# Why does the pull-in acceleration of a symmetrically biased sense capacitor vanish as the 3/2 power?

## Question

I have a model accelerometer with a silicon-germanium proof mass suspended above a CMOS chip. The mass moves in the plane of the chip between two fixed electrodes. At rest each gap is $d$ = 500 nm. Both electrodes carry the same bias $V$ relative to the mass, so at rest the two electrostatic forces cancel.

With $u=x/d$, $v=V^2/V_p^2$ and $V_p^2=kd^3/(2\varepsilon A)$, I was told that under a slowly rising acceleration the mass pulls in at the displacement given by

$$(1-u^2)^3=v\,(1+3u^2),$$

and that near $v=1$ the largest acceleration it can sustain is

$$a_{\max}\simeq\frac{kd}{m}\,\frac{2}{3\sqrt6}\,(1-v)^{3/2}.$$

Where do these two formulas come from? I would like to see them from the forces and, separately, from an energy argument, and to know what each argument takes for granted.

## Answer

Both formulas hold for the model below. The bias weakens the effective spring, and it does so more strongly the further the mass moves. Pull-in occurs where the effective stiffness reaches zero.

### Model and conventions

- The mass $m$ has one coordinate $x$, measured from the midpoint and positive towards electrode 1. The gaps are $d-x$ at electrode 1 and $d+x$ at electrode 2.
- The suspension is a linear spring of constant $k$, relaxed at $x=0$.
- Each side has facing area $A$, a uniform field and permittivity $\varepsilon$. The CMOS surface below exerts no force along $x$.
- The chip accelerates with magnitude $a$ in the direction of $-x$. In the frame of the chip the mass therefore feels the inertial force $+ma$.
- The acceleration rises from zero so slowly that the mass stays at a stable equilibrium for as long as its branch of equilibria continues. Damping removes any oscillation.
- No mechanical stop is reached before pull-in.

The dimensionless load is

$$\alpha=\frac{ma}{kd}.$$

I take $0<v<1$ and $a\ge0$. The opposite direction of acceleration follows by exchanging the electrodes. A subscript $p$ on $u$, $\alpha$ or $a$ marks its value at pull-in.

### Derivation 1: force balance and the top of the load curve

**The electrostatic force.** The field in a gap of width $s$ is $E=V/s$. It pulls on a conductor with the pressure $\varepsilon E^2/2$, so the attraction is $\varepsilon AV^2/(2s^2)$. The two sides pull in opposite directions, and the net force along $+x$ is

$$F_e=\frac{\varepsilon AV^2}{2}\left[\frac1{(d-x)^2}-\frac1{(d+x)^2}\right]
=\frac{2\varepsilon AV^2\,d\,x}{(d^2-x^2)^2}.$$

The last step uses $(d+x)^2-(d-x)^2=4dx$.

For small $x$ this becomes $F_e\simeq(2\varepsilon AV^2/d^3)\,x$, which acts as a negative spring constant. It cancels $k$ when $V^2=kd^3/(2\varepsilon A)$. This is the meaning of $V_p$: at $V=V_p$ the linear stiffness about the midpoint is zero.

**The load curve.** Equilibrium requires $ma+F_e=kx$. Division by $kd$ gives

$$\alpha=g(u),\qquad g(u)=u-\frac{v\,u}{(1-u^2)^2}.$$

The function $g$ is the scaled load that holds the mass at $u$. The net force at displacement $u$, in units of $kd$, is $\alpha-g(u)$. If $g'(u)>0$ at an equilibrium, a small displacement produces a force back towards it, and the equilibrium is stable. If $g'(u)<0$, the force drives the mass away.

**The position of pull-in.** The product rule gives

$$\frac{d}{du}\frac{u}{(1-u^2)^2}
=\frac{1}{(1-u^2)^2}+\frac{4u^2}{(1-u^2)^3}
=\frac{1+3u^2}{(1-u^2)^3},$$

and hence

$$g'(u)=1-v\,\frac{1+3u^2}{(1-u^2)^3}.$$

The fraction rises strictly from 1 at $u=0$ and diverges as $u\to1$. For $0<v<1$ the slope $g'$ therefore starts at the positive value $1-v$ and changes sign once in $0<u<1$, at the displacement $u_p$ with

$$\boxed{(1-u_p^2)^3=v\,(1+3u_p^2)}.$$

So $g$ climbs from zero to a single maximum $\alpha_p=g(u_p)$ and then falls without bound. For a load $0<\alpha<\alpha_p$ there are two equilibria with $u>0$: a stable one below $u_p$ and an unstable one above it. They merge at $\alpha=\alpha_p$. For $\alpha>\alpha_p$ the net force $\alpha-g(u)$ is positive throughout $0\le u<1$, and the mass runs to electrode 1. The largest sustainable acceleration is thus the limiting value

$$a_{\max}=\frac{kd}{m}\,g(u_p).$$

**The limit $v\to1$.** Put $\delta=1-v$ and $w=u_p^2$. The pull-in condition, solved for $v$, reads

$$v=\frac{(1-w)^3}{1+3w}=1-6w+O(w^2).$$

As $v\to1$, $w$ tends to zero, and

$$w=\frac{\delta}{6}+O(\delta^2),\qquad u_p=\sqrt{\frac{\delta}{6}}\;\bigl[1+O(\delta)\bigr].$$

In the load, $(1-w)^{-2}=1+2w+O(w^2)$, so that

$$g(u_p)=u_p\left[1-v-2vw+O(w^2)\right]
=u_p\left[\delta-\frac{\delta}{3}+O(\delta^2)\right].$$

The replacement of $vw$ by $w$ changes the bracket at order $\delta^2$. Insertion of $u_p$ gives

$$g(u_p)=\frac{2\delta}{3}\sqrt{\frac{\delta}{6}}\,\bigl[1+O(\delta)\bigr],$$

and therefore

$$\boxed{a_{\max}=\frac{kd}{m}\,\frac{2}{3\sqrt6}\,(1-v)^{3/2}\,\bigl[1+O(1-v)\bigr]}.$$

The power 3/2 has two sources. The remaining stiffness contributes one factor $\delta$, and the displacement over which it lasts contributes $\sqrt\delta$.

### Derivation 2: energy with free charges

This derivation starts again from the model. It uses neither the force formula nor the load curve. The charges on the two electrodes are now coordinates on the same footing as the position.

**The potential.** Let the electrodes carry charges $Q_1$ and $Q_2$. The capacitances are $\varepsilon A/(d\mp x)$. The field energies, the spring energy, the energy given up by the two voltage sources and the potential of the inertial force add up to

$$\Pi=\frac{kx^2}{2}+\frac{Q_1^2(d-x)}{2\varepsilon A}+\frac{Q_2^2(d+x)}{2\varepsilon A}-V(Q_1+Q_2)-max.$$

In the last term, $max$ is the product of $m$, $a$ and $x$.

Measure energy in units of $kd^2$ and charge in units of $\sqrt{\varepsilon Akd}$, with $q_i=Q_i/\sqrt{\varepsilon Akd}$. The voltage then enters through

$$\beta=V\sqrt{\frac{\varepsilon A}{kd^3}}=\sqrt{\frac v2},$$

and the scaled potential is

$$P=\frac{u^2}{2}+\frac{q_1^2(1-u)}{2}+\frac{q_2^2(1+u)}{2}-\beta(q_1+q_2)-\alpha u.$$

At constant $\alpha$ and $v$, the damper and the resistance of the leads dissipate energy. The sum of $P$ and the scaled kinetic energy therefore cannot increase. A strict local minimum of $P$ is stable, and I call a load sustainable if such a minimum exists.

**Stationary points.** Setting the derivatives with respect to $q_1$, $q_2$ and $u$ to zero gives

$$q_1=\frac{\beta}{1-u},\qquad q_2=\frac{\beta}{1+u},\qquad \alpha=u-\frac{q_1^2-q_2^2}{2}.$$

**The test for a minimum.** The matrix of second derivatives in the order $(u,q_1,q_2)$ is

$$H=\begin{pmatrix}1&-q_1&q_2\\-q_1&1-u&0\\q_2&0&1+u\end{pmatrix}.$$

For $|u|<1$ the block belonging to the charges is positive definite. By Sylvester's criterion, applied with the charges first, $H$ is positive definite if and only if $\det H>0$. Expansion along the first row gives

$$\det H=(1-u^2)-q_1^2(1+u)-q_2^2(1-u).$$

With the stationary charges, the two subtracted terms combine to

$$\beta^2\,\frac{(1+u)^3+(1-u)^3}{(1-u^2)^2}=\frac v2\cdot\frac{2+6u^2}{(1-u^2)^2},$$

and so

$$\det H=(1-u^2)-\frac{v(1+3u^2)}{(1-u^2)^2}.$$

The determinant vanishes when $(1-u^2)^3=v(1+3u^2)$, which is the pull-in condition again. As $|u|$ grows from 0 to 1, the left side falls from 1 to 0 and the right side rises from $v$ to $4v$. There is one crossing $u_p$ between 0 and 1, and $\det H>0$ holds for $|u|<u_p$.

**Why this position carries the largest load.** Move along the stationary points by a small change $d\alpha$. The two charge equations give

$$dq_1=\frac{q_1\,du}{1-u},\qquad dq_2=-\frac{q_2\,du}{1+u}.$$

The equation for $u$ then becomes

$$d\alpha=du\left[1-\frac{q_1^2}{1-u}-\frac{q_2^2}{1+u}\right]=\frac{\det H}{1-u^2}\,du.$$

Where $\det H>0$, a larger load means a larger displacement. The strict minima found above fill the interval $|u|<u_p$, and $\alpha$ increases throughout it. Every one of them has a load below the value $\alpha_p$ reached at $u_p$. Beyond $\alpha_p$ no point with positive definite $H$ exists. There $\det H<0$ at every stationary point with $|u|<1$, because $|u|=u_p$ belongs to the loads $\pm\alpha_p$. Such a point is a saddle.

**The load at pull-in.** The stationary charges give $(q_1^2-q_2^2)/2=vu/(1-u^2)^2$. At $u_p$ the condition $\det H=0$ turns $v/(1-u_p^2)^2$ into $(1-u_p^2)/(1+3u_p^2)$. Hence

$$\alpha_p=u_p\left[1-\frac{1-u_p^2}{1+3u_p^2}\right]=\frac{4u_p^3}{1+3u_p^2}.$$

**The limit without a series for the position.** With $w=u_p^2$, the same condition gives

$$1-v=1-\frac{(1-w)^3}{1+3w}=\frac{w\,(6-3w+w^2)}{1+3w}.$$

Divide the square of $\alpha_p$ by the cube of this expression. The factors $w^3$ cancel:

$$\frac{\alpha_p^2}{(1-v)^3}=\frac{16\,(1+3w)}{(6-3w+w^2)^3}.$$

This holds for every $0<v<1$. As $v\to1$, $w\to0$ and the right side tends to $16/216=2/27$. Its square root is $\sqrt{2/27}=2/(3\sqrt6)$, which gives

$$\boxed{\alpha_p\simeq\frac{2}{3\sqrt6}\,(1-v)^{3/2}\quad(v\to1)}.$$

**A bound as a by-product.** For $0<w<1$ the numerator $16(1+3w)$ increases with $w$. The base $6-3w+w^2$ is positive and decreases, since its derivative $-3+2w$ is negative. The ratio therefore exceeds $2/27$ for every $0<v<1$, and the 3/2-power formula is a lower bound on the pull-in acceleration. To next order the ratio is $(2/27)(1+9w/2)$ with $w\simeq(1-v)/6$, so

$$\alpha_p=\frac{2}{3\sqrt6}(1-v)^{3/2}\left[1+\frac38(1-v)+O\bigl((1-v)^2\bigr)\right].$$

The lower bound and its approach to the full result appear when $\alpha_p$ is plotted against $1-v$ on logarithmic axes, where the 3/2-power formula is a straight line. The full result lies above this line and merges with it towards small $1-v$, that is, as the bias approaches $V_p$. In these scaled variables the curves are the same for every device described by the model.

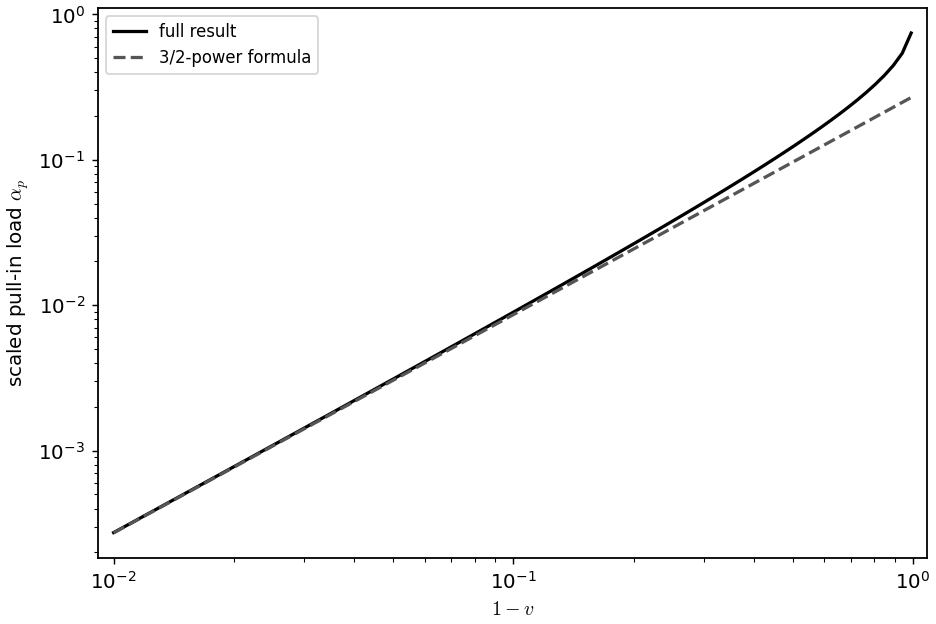

### Numbers for the model device

The pull-in condition is a cubic in $y=1-u_p^2$:

$$y^3+3vy-4v=0.$$

Its derivative $3y^2+3v$ is positive, so it has one real root. Cardano's formula gives

$$y=\sqrt[3]{\sqrt{4v^2+v^3}+2v}-\sqrt[3]{\sqrt{4v^2+v^3}-2v}.$$

I take the gap from the question and the vacuum permittivity for $\varepsilon$. The other parameters are assumed: a spring constant of 4 N/m, a mass of 4 × 10⁻⁹ kg and a facing area of 4 × 10⁻⁸ m² per side. The results belong to this model device.

The voltage scale is $V_p$ = 0.840 V, and the acceleration scale $kd/m$ is 500 m/s². For three chosen biases, the full result $a_p=(kd/m)\,\alpha_p$ and the 3/2-power formula give:

| $V$ (V) | $v$ | pull-in displacement (nm) | $a_p$, full (m/s²) | 3/2-power formula (m/s²) |
|---|---|---|---|---|
| 0.4 | 0.227 | 255 | 149 | 92.5 |
| 0.6 | 0.510 | 171 | 59.2 | 46.7 |
| 0.8 | 0.907 | 64.1 | 4.02 | 3.88 |

The lower bound also turns into a design rule. Suppose the device must hold a slowly applied acceleration $a_r$, with $\alpha_r=ma_r/(kd)<2/(3\sqrt6)$. It is sufficient to choose

$$V=V_p\sqrt{1-\left(\frac{27\,\alpha_r^2}{2}\right)^{1/3}}.$$

At this bias the 3/2-power formula equals $a_r$, and the full pull-in acceleration lies above it. For a required 10 m/s² the rule gives a bias of 0.763 V. The full pull-in acceleration there is 10.7 m/s².

### What each derivation assumes

**Both** use the model listed at the start: one coordinate, equal gaps, parallel plates, uniform fields, a linear spring, equal and constant voltages, and a slowly rising load.

**Derivation 1** also assumes that the charges follow the motion at once. The voltage across each gap is then $V$ at every moment, and the force depends on $x$ alone. Stability can be read from the slope of one curve. The final formula comes from a series in $1-v$, so this derivation establishes it for $v\to1$.

**Derivation 2** lets the charges differ from their equilibrium values, so the leads may have resistance. It assumes instead that the spring, the fields, the sources and the constant inertial load have a common potential, and that the remaining forces dissipate energy. Its closed ratio covers all $0<v<1$ and yields the limit and the bound together.

The constant voltage is essential to both. Suppose each electrode is disconnected at $u=0$ and keeps its charge, so that $q_1=q_2$ from then on. The equilibrium condition $\alpha=u-(q_1^2-q_2^2)/2$ reduces to $\alpha=u$, and the second derivative of $P$ with respect to $u$ is 1. In this model the equilibrium then stays stable at every $|u|<1$. The instability at constant voltage comes from the charge that the sources add on the narrowing side and remove on the widening side.